Two electrons, two unequal wells on a line, 0.70 nm apart. The multiplier $V$ raises the potential energy in the deeper well, A, and drives electrons into B. The solid staircase in panel (b) comes from exact energies of the isolated wells. The dashed ramp comes from exact exchange without correlation, with both electrons sharing one spatial orbital and the shape of the charge in each well frozen.

What catches my eye is where the ramp starts and stops: it leaves $N_A = 2$ at almost the same $V$ as the first step, and reaches $N_A = 0$ at almost the same $V$ as the second. One model moves whole electrons and the other moves fractions, yet both empty A over nearly the same range of $V$.

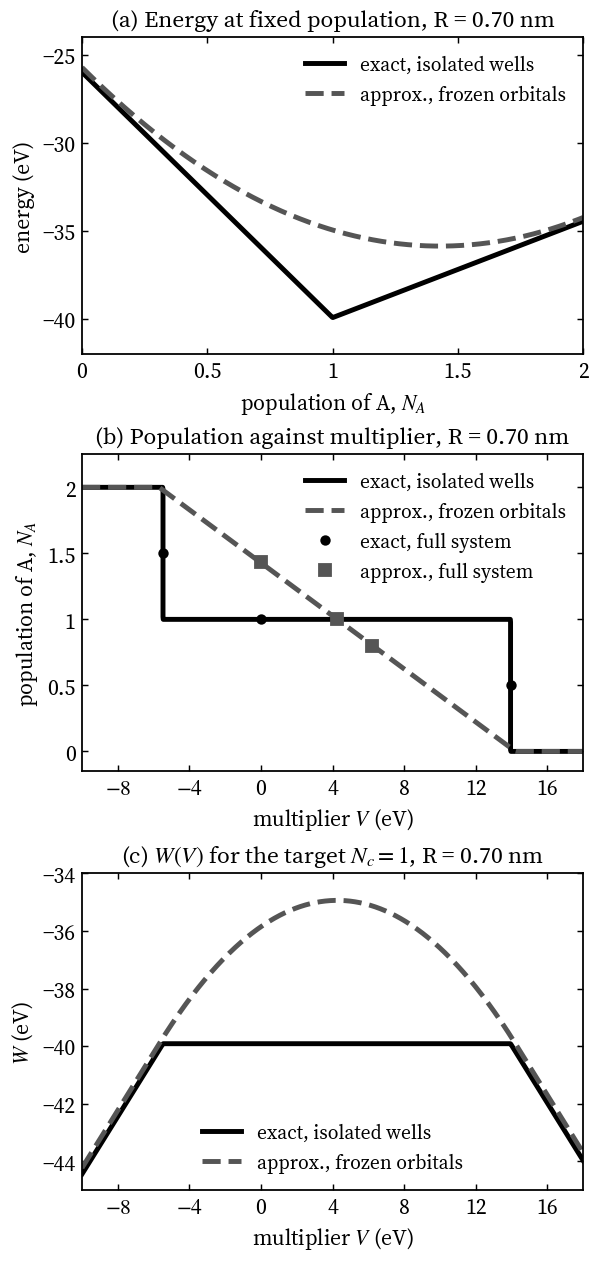

Guess: the same repulsion sets both widths. Start with one electron in each well. Moving one into A costs the repulsion of a pair there, $J_A = 12.095$ eV; moving one into B costs $J_B = 11.933$ eV. Either move also removes the repulsion between the wells, $J_{AB} = 2.064$ eV. The well depths cancel when the two costs are added, so the plateau should have width

$$\Delta V = J_A + J_B - 2J_{AB} = 19.90\ \text{eV}.$$

For the ramp, the dashed energy in (a) is a parabola with curvature $\tfrac12(J_A+J_B)-J_{AB}$. Since $V$ is minus its slope, moving two electrons takes twice the curvature: the same $\Delta V$.

Now the ruler. Subtracting the step positions in (b) gives about half an eV less than 19.90. Panel (a) shows where that goes. At both ends, with two electrons in one well, the solid line lies slightly below the dashed one, by 0.2 to 0.3 eV each time. There the exact pair lowers its energy by relaxing and correlating, which the frozen sum leaves out. The two small gaps add up to the missing half eV.

So the rule for the ramp is: population changes by $2/\Delta V$ electrons per eV. It passes $N_A = 1$ at a $V$ fixed by the wells alone, because the interaction between them, proportional to $N_A(2-N_A)$, is flat there. At $V=0$ the excess charge on A therefore scales as $1/\Delta V$.

New case: pull the wells infinitely far apart. $J_{AB}$ vanishes and $\Delta V$ grows to 24.03 eV. Take the height of the grey square at $V=0$ above $N_A=1$ and multiply by $19.90/24.03 = 0.83$. More than a third of an electron still sits wrongly on A, at any distance. The exact plateau meanwhile widens on both sides, so $V=0$ stays on it and each well keeps one electron.

To try next: $R = 1.40$ nm, where $J_{AB}$ is roughly halved. The same scaling should give an excess just under 0.4.